# The uniform punch-through drift layer of least resistance

An n-type drift layer of thickness $W$ and uniform donor density $N$ lies between a blocking junction at $x=0$ and a heavily doped n-type substrate at $x=W$. The problems below find the pair $(W,N)$ that gives the lowest resistance for a required blocking voltage, and then size the layer of a junction-barrier Schottky diode.

**Premises and conventions**

- All quantities vary along $x$ alone, and all donors are ionised.
- $E(x)$ is the magnitude of the field under reverse bias. The junction and the substrate take up no voltage.
- The blocking voltage $V$ is the total potential drop across the layer when the peak field reaches the critical field $E_c$.
- $E_c$, the permittivity $\varepsilon$ and the electron mobility $\mu$ do not depend on $N$ or $W$.
- In forward conduction the electron density is $N$ throughout the layer, so the resistance times area is $R=W/(q\mu N)$, where $q$ is the elementary charge.

## Problem 1: Field and blocking voltage

The layer is depleted right through to the substrate when the peak field reaches $E_c$. Find $V$. Then express $W$ and $N$ through $V$ and the ratio $f=E(W)/E_c$ of the far-side field to the peak field.

### Solution

In the depleted layer the charge density is $qN$, and Gauss's law gives a field magnitude that falls linearly from the junction:

$$E(x)=E_c-\frac{qN}{\varepsilon}x .$$

Integrating over the layer gives

$$V=\int_0^W E\,dx=E_cW-\frac{qNW^2}{2\varepsilon}.$$

The profile is a trapezoid with parallel sides $E_c$ and $fE_c$, so its area is also $V=\tfrac12(1+f)E_cW$. Hence

$$W=\frac{2V}{(1+f)E_c}.$$

The field drop across the layer is $(1-f)E_c=qNW/\varepsilon$. Solving for $N$ and inserting $W$ gives

$$N=\frac{\varepsilon(1-f)E_c}{qW}=\frac{\varepsilon E_c^2(1-f^2)}{2qV}.$$

Full depletion with $N>0$ means $0\le f<1$. At fixed $V$, the single number $f$ therefore labels every such design.

## Problem 2: Resistance at fixed blocking voltage

Find $R$ as a function of $f$. Identify the non-punch-through layer, whose field just reaches zero at the substrate, and show that a thicker layer with the same $V$ has a higher resistance.

### Solution

Insert $W$ and $N$ from Problem 1 into $R=W/(q\mu N)$:

$$R(f)=\frac{2V}{(1+f)E_c}\cdot\frac{2V}{\mu\varepsilon E_c^2(1-f)(1+f)}
=\frac{4V^2}{\varepsilon\mu E_c^3}\,\frac{1}{(1+f)^2(1-f)} .$$

The non-punch-through layer has $f=0$, so its data are

$$W_0=\frac{2V}{E_c},\qquad N_0=\frac{\varepsilon E_c^2}{2qV},\qquad R_0=\frac{4V^2}{\varepsilon\mu E_c^3}.$$

If the layer is thicker than its depletion region, the field profile is a triangle that ends inside the layer. Its area is $V=\varepsilon E_c^2/(2qN)$, which fixes the doping at $N_0$ whatever the thickness. The resistance is then $W/(q\mu N_0)$ with $W>W_0$, which exceeds $R_0$. The search for the minimum can therefore be restricted to $0\le f<1$.

## Problem 3: The best field ratio

Find the value of $f$ that minimises $R$ at fixed $V$, and show that it gives the global minimum.

### Solution

Minimising $R$ means maximising $g(f)=(1+f)^2(1-f)$. Its derivative is

$$g'(f)=2(1+f)(1-f)-(1+f)^2=(1+f)(1-3f).$$

This is positive for $0\le f<\tfrac13$ and negative for $\tfrac13<f<1$. So $g$ rises up to $f=\tfrac13$ and falls beyond it, and

$$f_{\rm opt}=\frac13,\qquad g\!\left(\tfrac13\right)=\frac{16}{9}\cdot\frac23=\frac{32}{27}.$$

By Problem 2, thicker layers have $R>R_0$, and $R_0$ is itself larger than $R(\tfrac13)$ because $g(0)=1<\tfrac{32}{27}$. The minimum is global within the premises.

The search for the global minimum at fixed $V$ is shown by plotting $R/R_0$ against $W/W_0$, with $E_c$, $\varepsilon$ and $\mu$ also held fixed and the doping adjusted to each thickness. Below $W_0$ the layer is punched through, with $f=W_0/W-1$, and the resistance has its minimum at $W/W_0=3/4$. It rises steeply towards thinner layers, and beyond $W_0$, where the doping stays at $N_0$, it grows in proportion to the thickness.

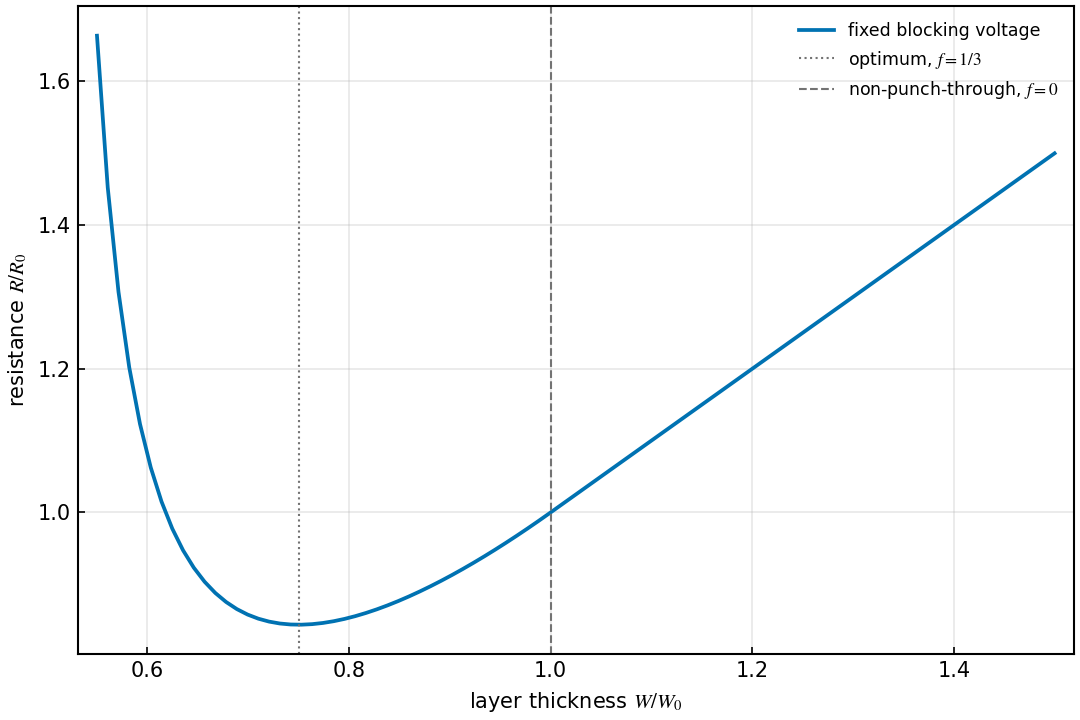

## Problem 4: The optimum layer

Write down the optimum thickness, doping, far-side field and resistance. Compare them with the non-punch-through layer for the same $V$.

### Solution

Setting $f=\tfrac13$ in the formulas of Problems 1 and 2 gives

$$W_{\rm opt}=\frac{3V}{2E_c},\qquad N_{\rm opt}=\frac{4\varepsilon E_c^2}{9qV},\qquad E(W_{\rm opt})=\frac{E_c}{3},$$

$$R_{\rm opt}=\frac{27V^2}{8\varepsilon\mu E_c^3}=\frac{27}{32}R_0 .$$

The ratios to the non-punch-through layer show where the gain comes from:

$$\frac{W_{\rm opt}}{W_0}=\frac34,\qquad \frac{N_{\rm opt}}{N_0}=\frac89,\qquad \frac{R_{\rm opt}}{R_0}=\frac{3/4}{8/9}=\frac{27}{32}.$$

The layer loses a quarter of its thickness but just a ninth of its doping. The shorter path outweighs the lower electron density.

## Problem 5: Thickness and doping tolerances

A layer designed for the nominal voltage $V$ is grown with thickness $\omega W_{\rm opt}$ and doping $\nu N_{\rm opt}$. Both factors lie between $1-t$ and $1+t$, with $0<t<1$ and $(1+t)^2<\tfrac32$. Find the lowest blocking voltage and the highest resistance in this range.

### Solution

The far-side field of the grown layer is $E_c(1-\tfrac23\nu\omega)$. Since $\nu\omega\le(1+t)^2<\tfrac32$, it stays positive, and the voltage formula of Problem 1 still applies. With $E_cW_{\rm opt}=\tfrac32V$ and $qN_{\rm opt}W_{\rm opt}^2/(2\varepsilon)=\tfrac12V$, the grown layer blocks

$$V'=V\left(\frac32\,\omega-\frac12\,\nu\omega^2\right).$$

The derivatives fix the worst corner:

$$\frac{\partial V'}{\partial\nu}=-\frac{\omega^2}{2}V<0,\qquad
\frac{\partial V'}{\partial\omega}=\left(\frac32-\nu\omega\right)V>0 .$$

The lowest voltage belongs to the thinnest layer with the highest doping:

$$\frac{V'_{\min}}{V}=b(t)=\frac32(1-t)-\frac12(1+t)(1-t)^2 .$$

At $\nu=\omega=1$ both derivatives have magnitude $V/2$. To first order, a relative error in doping therefore costs as much voltage as an equal relative error in thickness, with opposite sign.

The resistance scales as $\omega/\nu$. It is highest for the thickest layer with the lowest doping, where it equals $R_{\rm opt}(1+t)/(1-t)$.

## Problem 6: A 650 V junction-barrier Schottky diode

Size the drift layer of a model 4H-SiC junction-barrier Schottky diode that must block 650 V. Thickness and doping each have a relative tolerance $t=$ 0.1. The model uses these assumed parameters:

- relative permittivity 9.7
- critical field 2.5 × 10⁶ V/cm
- electron mobility 900 cm²/(V s)
- edge-termination factor $\eta=$ 0.9, the ratio of the diode's blocking voltage to that of the one-dimensional layer

The plane $x=0$ lies at the lower edges of the p-type grid. The model takes the field and the forward current as uniform over the area below this plane, and assigns no blocking voltage to the region above it. Compare the optimum with a non-punch-through layer of the same nominal $V$, and find the ohmic voltage drop at a forward current density of 500 A/cm².

### Solution

**Nominal voltage.** The tolerance satisfies the condition of Problem 5, since $(1+t)^2=$ 1.21 is below $\tfrac32$. The worst-case factor is $b(t)=$ 0.904. The weakest layer in the range must still give the rated voltage after the loss at the edge, so $\eta\,b(t)\,V=V_{\rm rated}$ and

$$V=\frac{V_{\rm rated}}{\eta\,b(t)} .$$

This gives a nominal one-dimensional voltage of 798 V.

**Layer data.** The formulas of Problems 2 and 4 give the nominal values below. The last row is the current density times $R$.

| Quantity | Optimum punch-through | Non-punch-through |
|---|---|---|
| Thickness (µm) | 4.79 | 6.39 |
| Donor density (cm⁻³) | 1.86 × 10¹⁶ | 2.10 × 10¹⁶ |
| Far-side field (V/cm) | 8.33 × 10⁵ | 0 |
| Resistance times area (mΩ cm²) | 0.178 | 0.211 |
| Ohmic drop (mV) | 89.1 | 106 |

**Tolerance corners.** The thinnest, most heavily doped optimum layer blocks 722 V in one dimension. Multiplied by $\eta$, this is the required 650 V. The thickest, most lightly doped layer has a resistance times area of 0.218 mΩ cm², and this value sets the highest ohmic drop of the drift layer, 109 mV.

The specification for the model diode is therefore a layer 4.79 µm thick below the grid, doped to 1.86 × 10¹⁶ cm⁻³. At equal nominal voltage its drift resistance is $\tfrac{27}{32}$ of the non-punch-through value.